# Davydov distribution and its warm-electron coefficient

## 1. Premises and conventions

- Electrons occupy one parabolic, isotropic valley: $\varepsilon=mv^2/2$, wave number $k=mv/\hbar$.
- The density is low: the gas is nondegenerate, and electron–electron collisions are left out.
- The crystal is pure: the one scattering mechanism is deformation-potential coupling to longitudinal acoustic phonons, with $\omega=uq$ and coupling constant $\Xi$.
- The phonons stay in equilibrium at temperature $T$. Their occupation is taken in equipartition, $N_q\simeq N_q+1\simeq k_BT/\hbar\omega$.
- Collisions are quasi-elastic, $v\gg u$. Each collision term is kept to its leading nonvanishing order in the energy exchange, and the resulting equation is used at all energies. This defines the model.
- The field $E$ is homogeneous and steady. The $z$ axis points along the force $F=eE>0$, where $e>0$ is the elementary charge. Drift velocity and mobility $\mu=v_d/E$ are then positive.
- Diffusion approximation: with $c=\cos\theta$ measured from $z$,
$$f(\mathbf v)=f_0(v)+c\,f_1(v),$$
and higher Legendre components are dropped.

## 2. Mean free path

The squared matrix element for absorbing or emitting one phonon in a crystal of volume $\Omega$ and density $\rho$ is, in equipartition,
$$|M|^2=\frac{\Xi^2\hbar q^2}{2\rho\Omega\,\omega}\,\frac{k_BT}{\hbar\omega}=\frac{\Xi^2k_BT}{2\rho\Omega u^2}.$$
The factors of $q$ cancel. To leading order, scattering is therefore isotropic.

Spin is conserved, so the final states have density $m^2v/(2\pi^2\hbar^3)$ per volume and energy. Fermi's golden rule, with equal contributions from absorption and emission, gives the total rate
$$\frac1\tau=2\cdot\frac{2\pi}{\hbar}\cdot\frac{\Xi^2k_BT}{2\rho u^2}\cdot\frac{m^2v}{2\pi^2\hbar^3}=\frac vl,\qquad l=\frac{\pi\hbar^4\rho u^2}{m^2\Xi^2k_BT}.$$
The mean free path $l$ does not depend on energy.

## 3. Field term and anisotropic part

In the steady state
$$\frac Fm\frac{\partial f}{\partial v_z}=C[f].$$
Use $\partial v/\partial v_z=c$ and $\partial c/\partial v_z=(1-c^2)/v$:
$$\frac{\partial f}{\partial v_z}=c\,\frac{df_0}{dv}+c^2\frac{df_1}{dv}+(1-c^2)\frac{f_1}{v}.$$

**Component proportional to $c$.** The last two terms are even in $c$ and do not contribute. In the collision term, isotropic in-scattering of $cf_1$ averages to zero, which leaves the out-scattering $-(v/l)cf_1$. Hence
$$\frac Fm\frac{df_0}{dv}=-\frac vl f_1.$$
Since $d/dv=mv\,d/d\varepsilon$,
$$f_1=-Fl\,\frac{df_0}{d\varepsilon}.\tag{1}$$

**Angular average.** The average of $c^2$ is $1/3$, so
$$\frac Fm\left(\frac13\frac{df_1}{dv}+\frac23\frac{f_1}{v}\right)=\frac{F}{3mv^2}\frac{d}{dv}(v^2f_1)=C_0[f_0].$$
Multiply by $v$ and change to the energy variable:
$$\frac F3\frac{d}{d\varepsilon}(v^2f_1)=v\,C_0[f_0].\tag{2}$$

For elastic scattering $C_0$ would vanish. Its leading term is second order in the energy exchange.

## 4. Energy exchange with the phonons

Let $w(\varepsilon\to\varepsilon')$ be the rate per final energy. The density of states is proportional to $v$ and serves as weight. Detailed balance with phonons at $T$ makes
$$K(\varepsilon,\varepsilon')=v\,w(\varepsilon\to\varepsilon')\,e^{-\varepsilon/k_BT}$$
symmetric in its arguments. Write $f_0=\varphi\,e^{-\varepsilon/k_BT}$. Gain minus loss is then
$$v\,C_0=\int K(\varepsilon,\varepsilon')\,[\varphi(\varepsilon')-\varphi(\varepsilon)]\,d\varepsilon'.$$

Multiply by a smooth test function $\chi(\varepsilon)$ that vanishes at the ends of the energy range, integrate, and symmetrise:
$$\int\chi\,vC_0\,d\varepsilon=-\frac12\iint K\,[\chi(\varepsilon')-\chi(\varepsilon)][\varphi(\varepsilon')-\varphi(\varepsilon)]\,d\varepsilon\,d\varepsilon'.$$
For small exchanges each bracket is the derivative times $\varepsilon'-\varepsilon$. With
$$D(\varepsilon)=\frac12\int w(\varepsilon\to\varepsilon')(\varepsilon'-\varepsilon)^2d\varepsilon'$$
the right side becomes $-\int vD\,e^{-\varepsilon/k_BT}\chi'\varphi'\,d\varepsilon$. Integrate by parts. Because $\chi$ is arbitrary,
$$vC_0=\frac{d}{d\varepsilon}\left[vD\,e^{-\varepsilon/k_BT}\frac{d\varphi}{d\varepsilon}\right]=\frac{d}{d\varepsilon}\left[vD\left(\frac{df_0}{d\varepsilon}+\frac{f_0}{k_BT}\right)\right].\tag{3}$$

It remains to find $D$. A collision through angle $\vartheta$ exchanges the energy $\pm\hbar uq$, with $q^2=2k^2(1-\cos\vartheta)$ to leading order. Isotropic scattering averages this to $\langle q^2\rangle=2k^2$. Collisions occur at rate $v/l$, so
$$D=\frac12\,\frac vl\,\hbar^2u^2\,2k^2=\frac{m^2u^2v^3}{l}.\tag{4}$$

## 5. The Davydov distribution

Insert (1), (3) and (4) into (2) and collect both terms under one derivative:
$$\frac{d}{d\varepsilon}\left[\frac{F^2l}{3}v^2\frac{df_0}{d\varepsilon}+\frac{m^2u^2v^4}{l}\left(\frac{df_0}{d\varepsilon}+\frac{f_0}{k_BT}\right)\right]=0.$$
The bracket is, up to sign and a constant factor, the electron flux along the energy axis. It is constant. There are no states below $\varepsilon=0$, so no electrons cross that point and the constant is zero.

Set $x=\varepsilon/k_BT$ and $v^2=2k_BTx/m$, and let a prime denote $d/dx$. Division by common factors gives
$$p\,x f_0'+x^2(f_0'+f_0)=0,\qquad p=\frac{(eEl)^2}{6mu^2k_BT}.\tag{5}$$
Therefore
$$\frac{f_0'}{f_0}=-\frac{x}{x+p}=-1+\frac{p}{x+p},$$
and integration yields
$$\boxed{f_0(x)=A\,(x+p)^p\,e^{-x}}\tag{6}$$
with $A$ fixed by the electron density. At $p=0$ this is the Maxwell distribution at the lattice temperature.

From (1) and (6),
$$\frac{f_1}{f_0}=\frac{eEl}{k_BT}\,\frac{x}{x+p}<\frac{eEl}{k_BT}.\tag{7}$$
The anisotropic part is thus small at every energy if $eEl\ll k_BT$.

## 6. Mobility

The drift velocity is the mean of $vc$. With $\langle c^2\rangle=1/3$ and $v^2dv=v\,d\varepsilon/m$,
$$v_d=\frac13\,\frac{\int v^2f_1\,d\varepsilon}{\int v f_0\,d\varepsilon}
=\frac{eEl}{3}\sqrt{\frac{2}{mk_BT}}\;\frac{\int_0^\infty x(-f_0')\,dx}{\int_0^\infty\sqrt x\,f_0\,dx}.$$
The product $xf_0$ vanishes at both limits, so integration by parts turns the numerator into $\int_0^\infty f_0\,dx$.

At $p\to0$ the two integrals, with $A=1$, are $1$ and $\sqrt\pi/2$. The ohmic mobility is
$$\mu_0=\frac{4el}{3\sqrt{2\pi mk_BT}}.\tag{8}$$
At any $p$ the ratio to it is
$$\frac{\mu}{\mu_0}=\frac{\sqrt\pi}{2}\,\frac{J_0(p)}{J_{1/2}(p)},\qquad J_s(p)=\int_0^\infty x^s(x+p)^pe^{-x}\,dx.\tag{9}$$

Equation (8) also removes $l$ and $m$ from $p$. Squaring it gives $(eEl)^2/(mk_BT)=(9\pi/8)(\mu_0E)^2$, so (5) becomes
$$p=\frac{3\pi}{16}\left(\frac{\mu_0E}{u}\right)^2.\tag{10}$$

## 7. Expansion at small $p$

The point $x=0$ needs care, because $\ln(x+p)$ cannot be expanded in powers of $p$ there. Write
$$(x+p)^p=e^{p\ln(x+p)}=1+p\ln x+p\ln\left(1+\frac px\right)+R.$$

**Remainder $R$.** For $0<p\le1/2$, $|\ln(x+p)|\le L(x)$ with $L=|\ln x|+\ln(1+x)$. Taylor's theorem gives $|R|\le\frac12p^2L^2e^{L/2}$. Near $x=0$ the bound grows as $x^{-1/2}\ln^2x$, and at large $x$ as $x\ln^2x$. It is integrable with weight $x^se^{-x}$ for $s=0$ and $s=1/2$, so $R$ contributes $O(p^2)$.

**Third term, $s=0$.** On $0<x<1$ drop the factor $e^{-x}\le1$:
$$\int_0^1\ln\left(1+\frac px\right)dx=(1+p)\ln(1+p)-p\ln p=O\left(p\ln\frac1p\right).$$
On $x>1$ use $\ln(1+p/x)\le p$, which gives $O(p)$. With its prefactor $p$ the term contributes $O(p^2\ln(1/p))$.

**Third term, $s=1/2$.** Here $\sqrt x\ln(1+p/x)\le p/\sqrt x$, which is integrable with $e^{-x}$. The contribution is $O(p^2)$.

**Linear term.** Differentiating the gamma integral with respect to $s$ gives
$$\int_0^\infty x^s\ln x\,e^{-x}dx=\Gamma(s+1)\,\psi(s+1),$$
where $\psi$ is the digamma function. Hence
$$J_s(p)=\Gamma(s+1)\left[1+p\,\psi(s+1)\right]+O\left(p^2\ln\frac1p\right).$$

The two values needed are $\psi(1)=-\gamma$ and $\psi(3/2)=2-\gamma-2\ln2$, with $\gamma$ Euler's constant. In the ratio (9), $\gamma$ cancels:
$$\boxed{\frac{\mu}{\mu_0}=1-(2-2\ln2)\,p+O\left(p^2\ln\frac1p\right)}\tag{11}$$
The coefficient $2-2\ln2$ equals 0.6137. In terms of the field,
$$\mu=\mu_0(1-\beta E^2+\dots),\qquad \beta=\frac{3\pi}{8}(1-\ln2)\left(\frac{\mu_0}{u}\right)^2.\tag{12}$$

## 8. Why the shape of the distribution matters

Replace (6) by a heated Maxwell distribution $f_0\propto e^{-x/t}$ with $t=T_e/T$. It cannot satisfy (5) at each $x$ for $p>0$. Require instead the integral of (5) over $x$, which is the energy balance. With $f_0'=-f_0/t$,
$$-pt+2t^2(t-1)=0\quad\Rightarrow\quad t=\frac12\left(1+\sqrt{1+2p}\right).$$
The mobility ratio formed as in Section 6 is
$$\frac{\mu}{\mu_0}=\frac{\sqrt\pi}{2}\,\frac{t}{(\sqrt\pi/2)\,t^{3/2}}=t^{-1/2}=1-\frac p4+O(p^2).$$
The coefficient in (11) is larger than this $1/4$ by the factor $8(1-\ln2)$, or 2.45. Energy balance alone therefore does not fix the warm-electron coefficient; the solution of (5) at each energy does.

The curve of the full integrals (9) bends upward from the linear law (11) as $p$ grows, yet stays below the curve of the heated Maxwell distribution. Plotted is the mobility ratio $\mu/\mu_0$ against the heating parameter $p$, the only parameter on which it depends in all three evaluations.

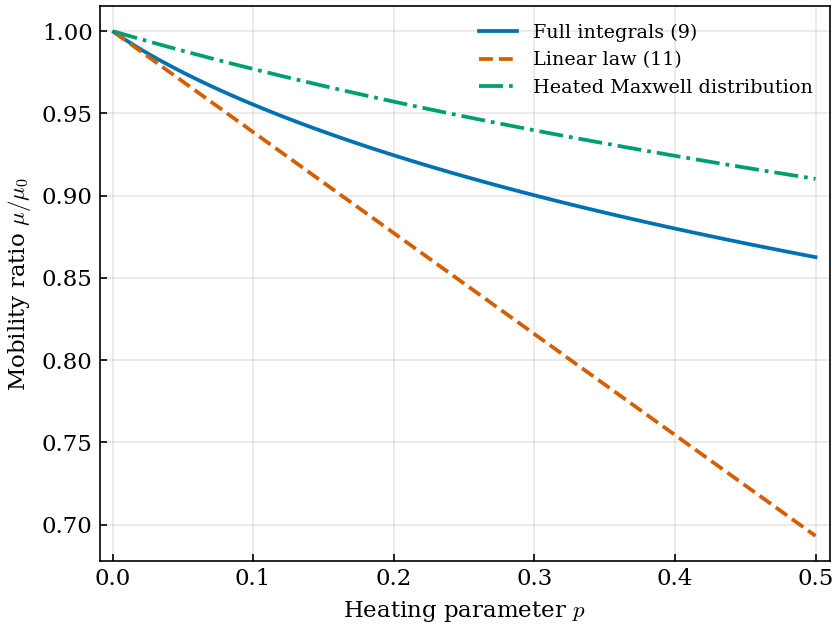

## 9. Illustration: a model of electrons in pure Ge at 20 K

**Inputs.** The single sound speed of the model is set to that of longitudinal waves along a cube axis, $u=\sqrt{C_{11}/\rho}$. For Ge, $C_{11}$ is 129 GPa (compiled value, Råsander 2015, temperature not stated). The density is an assumed 5300 kg/m³. Further assumed parameters are the isotropic mass, 0.1 $m_e$, and the ohmic mobility, 2 × 10⁵ cm²/(V s). The field is 0.3 V/cm.

**Heating parameter.** The sound speed is 4.93 km/s and the ohmic drift velocity $\mu_0E$ is 600 m/s. Equation (10) gives $p$ = 0.00871.

**Premises in numbers.** Equation (8) gives a mean free path of 1.18 µm. The bound (7) on $f_1/f_0$ is 0.0205. At $\varepsilon=k_BT$ the largest phonon energy, $2muv$, is 0.253 $k_BT$; the model keeps the leading order in this ratio.

**Mobility.** The fractional reduction $1-\mu/\mu_0$ follows in three ways:

| Evaluation | Reduction in % |
|---|---|
| Linear law (11) | 0.535 |
| Full integrals (9) | 0.506 |
| Heated Maxwell distribution | 0.216 |

The linear law and the full integrals agree within a tenth of the reduction. The coefficient (12) of the model is $\beta$ = 0.0594 cm²/V², and the drift velocity from the full integrals is 597.0 m/s.